# Upper bound on the CO pressure at the SiC/SiO₂ interface

**Result.** Silicon carbide oxidises passively in a gas that contains O₂ at pressure $P_O$ and no CO. For steady transport and fast exchange between gas and oxide surface, the equivalent CO pressure at the SiC/SiO₂ interface obeys

$$P_{C,i}\;\le\;\frac23\,\frac{\Pi_O}{\Pi_C}\,P_O ,\qquad \Pi_j=D_jS_j .$$

Equality holds if and only if oxygen is completely depleted at the interface.

**Conventions.** The subscript $O$ stands for the molecule O₂ and $C$ for the molecule CO. $D_j$ is the diffusivity in the oxide, $S_j$ the solubility (dissolved molecules per volume and pressure), and $\Pi_j$ the permeability. The depth $z$ runs from the gas surface, $z=0$, to the interface, $z=X$, and the subscript $i$ marks the interface. The equivalent pressure of a dissolved species with concentration $C_j$ is $P_j=C_j/S_j$, the pressure of a gas that would be in equilibrium with this concentration. It requires no gas pocket at the interface. Fluxes $J_O$ (inward) and $J_C$ (outward) are positive numbers of molecules per area and time.

**Premises.**

1. All oxidised silicon stays as SiO₂, and all carbon leaves as CO. Problem 4 relaxes the second half.
2. O₂ and CO dissolve as molecules, obey Henry's law and diffuse independently by Fick's law, with uniform $D_j$ and $S_j$.
3. At each instant the fluxes are uniform through the oxide: reactions inside it and changes in the stored amount of dissolved gas are left out of the balances.
4. The oxide surface is in equilibrium with the gas. Problem 5 relaxes this.

## Problem 1. The ratio of the fluxes

Show that $J_C=\tfrac23J_O$.

**Solution.** Write the reaction for one formula unit of SiC with unknown coefficients:

$$\mathrm{SiC}+a\,\mathrm{O_2}\;\rightarrow\;\mathrm{SiO_2}+b\,\mathrm{CO}.$$

Silicon is balanced. Carbon requires $b=1$, and oxygen requires $2a=2+b$. Hence $a=\tfrac32$ and

$$\mathrm{SiC}+\tfrac32\,\mathrm{O_2}\;\rightarrow\;\mathrm{SiO_2}+\mathrm{CO}.$$

Let $r$ be the number of SiC units oxidised per area and time. By premise 3, the oxygen consumed at the interface is the oxygen that crosses the oxide, and the CO produced there is the CO that crosses it in the other direction:

$$J_O=\tfrac32\,r,\qquad J_C=r .$$

Division gives $J_C/J_O=\tfrac23$. The factor in the bound is therefore the number of CO molecules released per O₂ molecule consumed.

## Problem 2. Flux and equivalent pressure

Show that the two fluxes through an oxide of thickness $X$ are

$$J_O=\frac{\Pi_O}{X}\,(P_O-P_{O,i}),\qquad J_C=\frac{\Pi_C}{X}\,P_{C,i}.$$

**Solution.** For oxygen, Fick's law with the inward direction positive reads $J_O=-D_O\,dC_O/dz$. Since $J_O$ does not depend on $z$, integration from the surface to the interface gives

$$J_OX=D_O\,[C_O(0)-C_O(X)].$$

Equilibrium at the surface sets $C_O(0)=S_OP_O$. At the interface, the definition of the equivalent pressure gives $C_O(X)=S_OP_{O,i}$. Insertion yields the first formula, with $\Pi_O=D_OS_O$.

CO flows outward, towards smaller $z$, so its positive flux is $J_C=+D_C\,dC_C/dz$. Integration gives

$$J_CX=D_C\,[C_C(X)-C_C(0)].$$

The gas is free of CO, so surface equilibrium sets $C_C(0)=0$. With $C_C(X)=S_CP_{C,i}$ the second formula follows.

Both fluxes contain the same thickness. It will cancel from their ratio.

## Problem 3. The bound

Show that

$$P_{C,i}=\frac23\,\frac{\Pi_O}{\Pi_C}\,(P_O-P_{O,i}),$$

and derive the bound and its condition of equality. Then express the bound as a concentration of dissolved CO.

**Solution.** Insert the fluxes of Problem 2 into $J_C=\tfrac23J_O$:

$$\frac{\Pi_C}{X}P_{C,i}=\frac23\,\frac{\Pi_O}{X}(P_O-P_{O,i}).$$

Multiplication by $X/\Pi_C$ gives the stated equation. A concentration cannot be negative, so $P_{O,i}\ge0$ and $P_O-P_{O,i}\le P_O$. Therefore

$$P_{C,i}\le P_{\max},\qquad P_{\max}=\frac23\,\frac{\Pi_O}{\Pi_C}\,P_O .$$

The difference between the two sides is

$$P_{\max}-P_{C,i}=\frac23\,\frac{\Pi_O}{\Pi_C}\,P_{O,i}.$$

It vanishes if and only if $P_{O,i}=0$, which is complete depletion of oxygen at the interface.

Multiplication of the bound by $S_C$ gives the concentration form

$$C_{C,i}\le\frac23\,\frac{D_O}{D_C}\,S_OP_O .$$

The solubility of CO has cancelled. At fixed diffusivities, a smaller $S_C$ raises the bound on the equivalent pressure but leaves the bound on the dissolved concentration unchanged.

The derivation uses no rate law for the interface reaction. The bound also does not require the CO pressure to stay below the O₂ pressure of the gas: $P_{\max}>P_O$ whenever $\Pi_O/\Pi_C>\tfrac32$.

## Problem 4. Carbon that does not leave as CO

Of the carbon in the oxidised SiC, let a fraction $x$ leave as CO, a fraction $y$ leave as CO₂, and the rest, $1-x-y$, stay behind as elemental carbon. The products do not react further. Show that the bound of Problem 3 remains valid, and that equality now also requires $x=1$.

**Solution.** One unit of SiC needs one O₂ molecule for its silicon, $x/2$ for the CO and $y$ for the CO₂. The number of CO molecules released per O₂ molecule consumed is thus

$$\nu=\frac{J_C}{J_O}=\frac{x}{1+x/2+y}.$$

The transport formulas of Problem 2 are unchanged, so

$$P_{C,i}=\nu\,\frac{\Pi_O}{\Pi_C}\,(P_O-P_{O,i}).$$

It remains to compare $\nu$ with $\tfrac23$. Over a common denominator,

$$\frac23-\nu=\frac{2\,(1-x+y)}{3\,(1+x/2+y)} .$$

The fractions satisfy $x\ge0$, $y\ge0$ and $x+y\le1$. Both $1-x$ and $y$ are then non-negative, so $\nu\le\tfrac23$. The difference vanishes only for $x=1$ and $y=0$, the reaction of Problem 1.

Two cases show the effect. If half of the carbon stays behind and half leaves as CO, then $\nu=\tfrac25$. If half leaves as CO₂ and half as CO, then $\nu=\tfrac27$. In both cases the interfacial CO pressure at complete depletion lies below $P_{\max}$.

## Problem 5. Finite surface exchange

Return to the reaction of Problem 1, and let exchange at the oxide surface be finite. With surface values marked by $s$,

$$J_O=\kappa_O(P_O-P_{O,s}),\qquad J_C=\kappa_CP_{C,s}.$$

Show that, with the exchange lengths $\ell_j=\Pi_j/\kappa_j$,

$$P_{C,i}=\frac23\,\frac{\Pi_O}{\Pi_C}\,\frac{X+\ell_C}{X+\ell_O}\,(P_O-P_{O,i}),$$

and find when $P_{C,i}$ can exceed $P_{\max}$.

**Solution.** Each species passes two steps in series, surface exchange and diffusion. For oxygen the pressure drops are $J_O/\kappa_O$ at the surface and $J_OX/\Pi_O$ in the oxide. Their sum is

$$P_O-P_{O,i}=J_O\left(\frac{X}{\Pi_O}+\frac1{\kappa_O}\right)=J_O\,\frac{X+\ell_O}{\Pi_O}.$$

For CO, whose pressure in the gas is zero,

$$P_{C,i}=J_C\left(\frac{X}{\Pi_C}+\frac1{\kappa_C}\right)=J_C\,\frac{X+\ell_C}{\Pi_C}.$$

Divide the second equation by the first and set $J_C/J_O=\tfrac23$. This gives the stated formula.

For fast exchange, $\ell_O/X\to0$ and $\ell_C/X\to0$, and the equation of Problem 3 returns. For finite exchange there are two cases:

- If $\ell_C\le\ell_O$, the additional factor is at most 1 and the bound still holds.
- If $\ell_C>\ell_O$, the factor exceeds 1. At sufficiently strong oxygen depletion $P_{C,i}$ then exceeds $P_{\max}$.

The bound thus holds at any thickness if $\ell_C\le\ell_O$, and in the limit of fast exchange of both species.

## Problem 6. How the interface approaches the bound

Restore fast exchange, and let the interface consume oxygen by an irreversible first-order reaction, $J_O=k\,C_{O,i}$. The oxide contains $N$ formula units of SiO₂ per volume, and $X=0$ at $t=0$. Show that

$$\theta\equiv\frac{P_{C,i}}{P_{\max}}=\frac{X}{X+A/2},\qquad X^2+AX=Bt,$$

$$A=\frac{2D_O}{k},\qquad B=\frac43\,\frac{\Pi_OP_O}{N},$$

and that the fraction $\theta$ is reached at the time

$$t_\theta=\frac{A^2}{4B}\left[\frac1{(1-\theta)^2}-1\right].$$

**Solution.** Equate supply and consumption of oxygen:

$$\frac{D_OS_O}{X}(P_O-P_{O,i})=k\,S_OP_{O,i}
\quad\Rightarrow\quad
P_{O,i}=P_O\,\frac{D_O}{D_O+kX}.$$

By Problem 3, $\theta=1-P_{O,i}/P_O$. Hence

$$\theta=\frac{kX}{D_O+kX}=\frac{X}{X+D_O/k},$$

which is the first claim, since $D_O/k=A/2$.

The oxygen flux is $J_O=kS_OP_{O,i}=\Pi_OP_O/(X+A/2)$. Each SiO₂ unit formed consumes $\tfrac32$ O₂, so the thickness grows as

$$\frac{dX}{dt}=\frac23\,\frac{J_O}{N}=\frac23\,\frac{\Pi_OP_O}{N\,(X+A/2)}=\frac{B}{2X+A}.$$

Separation of variables gives $\int_0^X(2X'+A)\,dX'=Bt$, and therefore $X^2+AX=Bt$.

For the time, solve the first claim for the thickness, which gives $X+A/2=(A/2)/(1-\theta)$. Completing the square in the growth law gives

$$Bt=\left(X+\frac A2\right)^2-\frac{A^2}4=\frac{A^2}4\left[\frac1{(1-\theta)^2}-1\right],$$

which is the last claim.

For every finite thickness $\theta<1$. The bound is approached as $X\to\infty$, or at fixed thickness as $k\to\infty$. Half of the bound is reached at $X=A/2$, after the time $\tfrac34\,(A^2/B)$.

## Problem 7. Si-face at 1300 °C in 0.1 atm O₂

Evaluate the bound for a model of the Si-face at 1300 °C under 0.1 atm O₂ without CO. Then find the interfacial pressures at oxide thicknesses of 10, 50 and 200 nm. The model uses these assumed parameters at the stated temperature:

| Assumed parameter | Value |
|---|---|
| $D_O$ | 5 × 10⁻⁸ cm²/s |
| $S_O$ | 5 × 10¹⁶ cm⁻³ atm⁻¹ |
| $D_C$ | 2 × 10⁻⁸ cm²/s |
| $S_C$ | 4 × 10¹⁶ cm⁻³ atm⁻¹ |
| $k$ (Si-face) | 5 × 10⁻³ cm/s |
| $N$ | 2.2 × 10²² cm⁻³ |

**Solution.** The permeability ratio of the model is $\Pi_O/\Pi_C=$ 3.12. Problem 3 then gives

$P_{\max}=\tfrac23(\Pi_O/\Pi_C)P_O=$ 0.208 atm.

The ratio exceeds $\tfrac32$, so the bound lies above the O₂ pressure of the gas. The corresponding bound on the dissolved CO is $C_{C,i}\le$ 8.33 × 10¹⁵ cm⁻³.

The constants of Problem 6 are $A=$ 200 nm and $B=$ 1.52 nm²/s. They give the following course of the oxidation:

| $X$ (nm) | $t$ (s) | $\theta$ | $P_{O,i}$ (atm) | $P_{C,i}$ (atm) |
|---|---|---|---|---|
| 10 | 1386 | 0.0909 | 0.0909 | 0.0189 |
| 50 | 8250 | 0.333 | 0.0667 | 0.0694 |
| 200 | 52800 | 0.667 | 0.0333 | 0.139 |

The fluxes at 50 nm check the entries. Oxygen enters at $J_O=$ 1.67 × 10¹³ cm⁻² s⁻¹ and CO leaves at $J_C=$ 1.11 × 10¹³ cm⁻² s⁻¹, in the ratio $\tfrac23$ required by Problem 1.

Half of the bound is reached at a thickness of 100 nm, after 19800 s.

The crystal face enters this model through $k$ alone. A different $k$ changes $A$, and with it the times and the fractions $\theta$, but leaves $P_{\max}$ unchanged. For the assumed permeabilities, the equivalent interfacial CO pressure in 0.1 atm O₂ therefore stays at or below 0.208 atm at any oxide thickness and for any interface rate law that satisfies the premises.

The plot below shows $P_{C,i}$ against the oxide thickness for the assumed Si-face value $k=$ 5 × 10⁻³ cm/s and for rate constants ten times larger and ten times smaller, with the permeabilities and the O₂ pressure of 0.1 atm held fixed. A larger $k$ brings the pressure close to the bound in a thinner oxide, but all three curves rise towards the same $P_{\max}$ and stay below it.

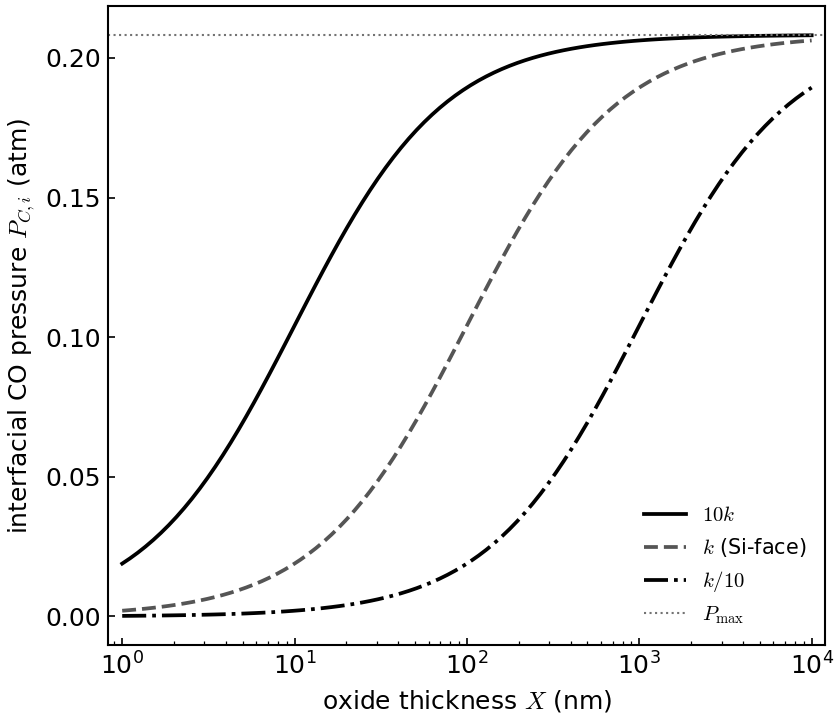

